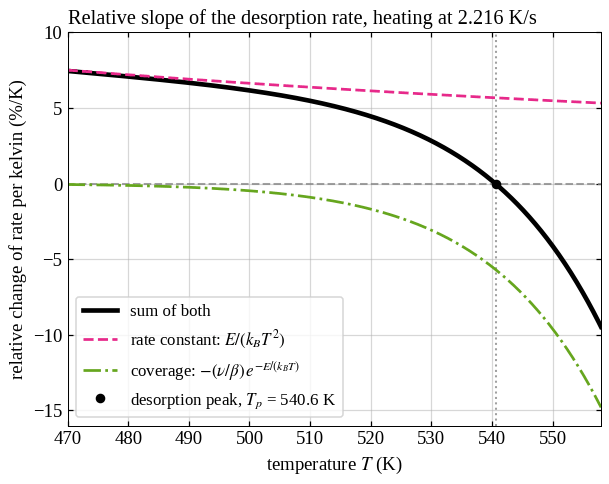

How much of the adsorbed layer is still on the surface when desorption is fastest? Coverage isn't plotted, but two readings of the green curve are enough to find it.

The curves are calculated for a model surface heated at a constant rate. Molecules leave by first-order desorption, with a fixed activation energy $E$ and prefactor $\nu$. In that case the green curve is the relative change of coverage per kelvin, and the area between it and zero, accumulated up to a temperature $T$, is $-\ln(\theta/\theta_0)$, where $\theta/\theta_0$ is the fraction of the initial layer that remains.

**Readings.** Take the depth $D$ of the green curve at the dotted vertical line, good to about ±0.1 %/K. At 520 K the depth is 1.7 ± 0.1 %/K.

**Area.** $D$ is about 3.4 times the depth at 520 K, so the curve deepens by a factor $e$ every

$$\frac{20.6\ \text{K}}{\ln 3.4}\approx 17\ \text{K}.$$

An exponential tail has an area equal to its final depth times this length. With your value of $D$, written as a fraction per kelvin, the product is about 0.97. The reading at 520 K contributes an uncertainty of ±0.05; an error in $D$ nearly cancels, because a deeper end point also means a shorter length.

**Result.**

$$\frac{\theta}{\theta_0}\approx e^{-0.97}\approx 0.38\pm0.02$$

Roughly three fifths of the molecules have therefore gone by the time the rate peaks. The true tail is slightly thinner than an exponential, which raises the remaining fraction by about 0.01, within the reading error.

The area comes out near 1 for a reason. The magenta curve gives the relative growth of the rate constant per kelvin, and the green depth grows at that same relative rate. At the peak the two curves are equally far from zero, so depth times length is close to one, and the remaining fraction is close to $1/e$.

**The scale elsewhere.** The same argument makes the ratio of green depth to magenta height a gauge of depletion. At 500 K the ratio is below a tenth: less than a tenth of the layer has left, and an activation energy taken from the slope of the rate alone, ignoring depletion, would be too low by that same small fraction. Below about 490 K the black and magenta curves nearly merge, and depletion is a correction of a few percent at most. At the right edge the order is reversed: depletion outweighs the growth of the rate constant nearly threefold.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
